# Current depth from a resistance line

A current $I$ enters a wire's core and leaks out into a metal sleeve. The voltage between the core's bare end and the sleeve, divided by $I$, gives the total resistance, plotted in panel (b) for several bare lengths $d$. The contact that feeds the current into the core is not included. How far the current travels under the sleeve, panel (c), is a separate question about the inside of the wire. Yet the straight lines in (b) already contain the answer.

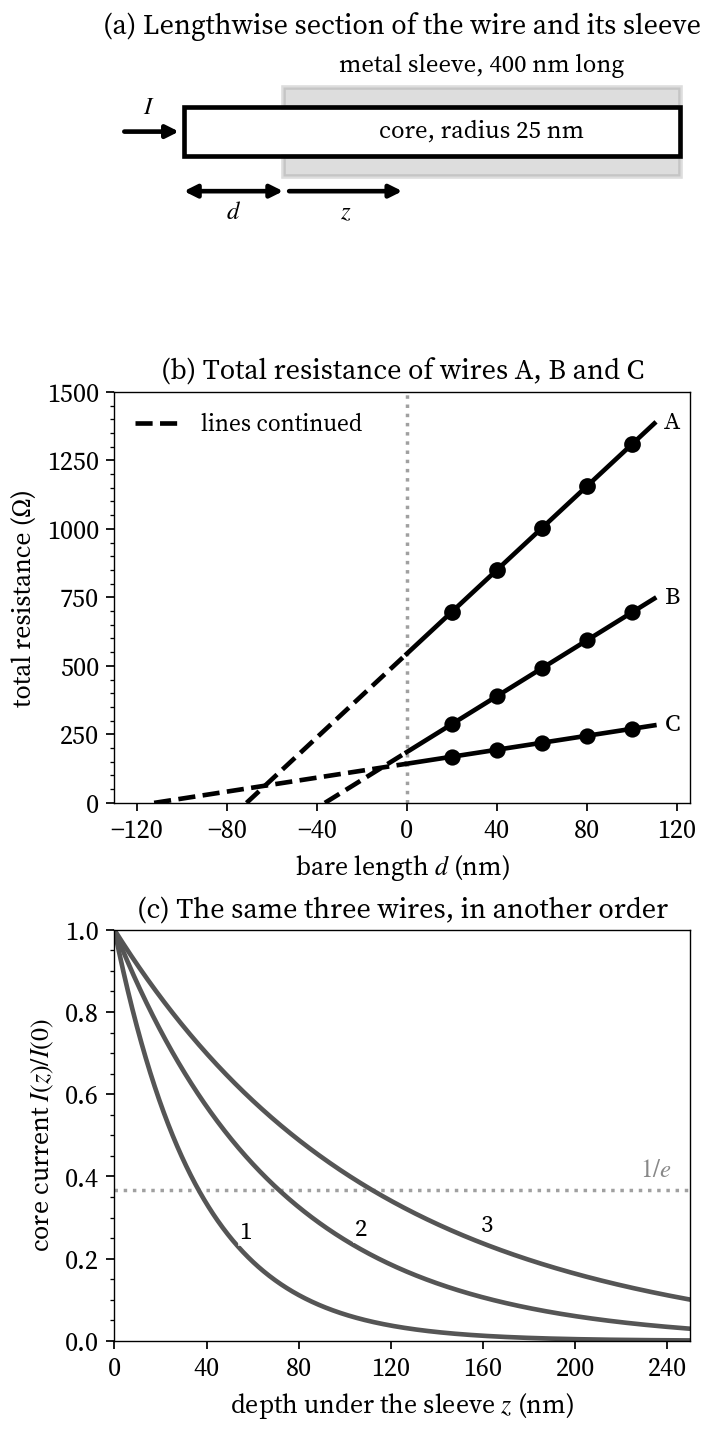

## Derivation

Let each nanometre of core have resistance $r$, and let the covered part add a contact resistance $R_C$. Then

$$R = rd + R_C,$$

which, continued to the left, reaches zero at $d=-R_C/r$.

Now go to a depth $z$ under a very long sleeve. What lies ahead looks the same as it did from the sleeve's edge, so the core's voltage $V$ relative to the metal and its remaining current $I$ keep the same ratio: $V=R_C I$. Ohm's law along the core says $dV/dz=-rI$. Together,

$$\frac{dI}{dz}=-\frac{r}{R_C}\,I \quad\Rightarrow\quad I(z)=I(0)\,e^{-z/\ell},\qquad \ell=\frac{R_C}{r}.$$

The depth at which the current has fallen to $1/e$ equals the distance from $d=0$ back to the foot of the dashed line.

## Test

The wires are models with a perfectly conducting sleeve; (b) and (c) were calculated with different approximations for the flow in the core.

Take wire C. Its points rise by about 100 Ω over 80 nm, so $r\approx1.25$ Ω/nm. At the dotted vertical line $R_C\approx145$ Ω, giving $\ell\approx116$ nm. Follow the $1/e$ line in (c) to about that depth: the curve you meet belongs to C. The feet of the other two dashed lines identify A and B in the same way.

C has the lowest resistance at every point drawn, yet its current stays in the core the longest. Depth depends on the ratio $R_C/r$: C's $R_C$ is about three-quarters of B's, but its $r$ is only a quarter of B's, so its current reaches about three times as deep.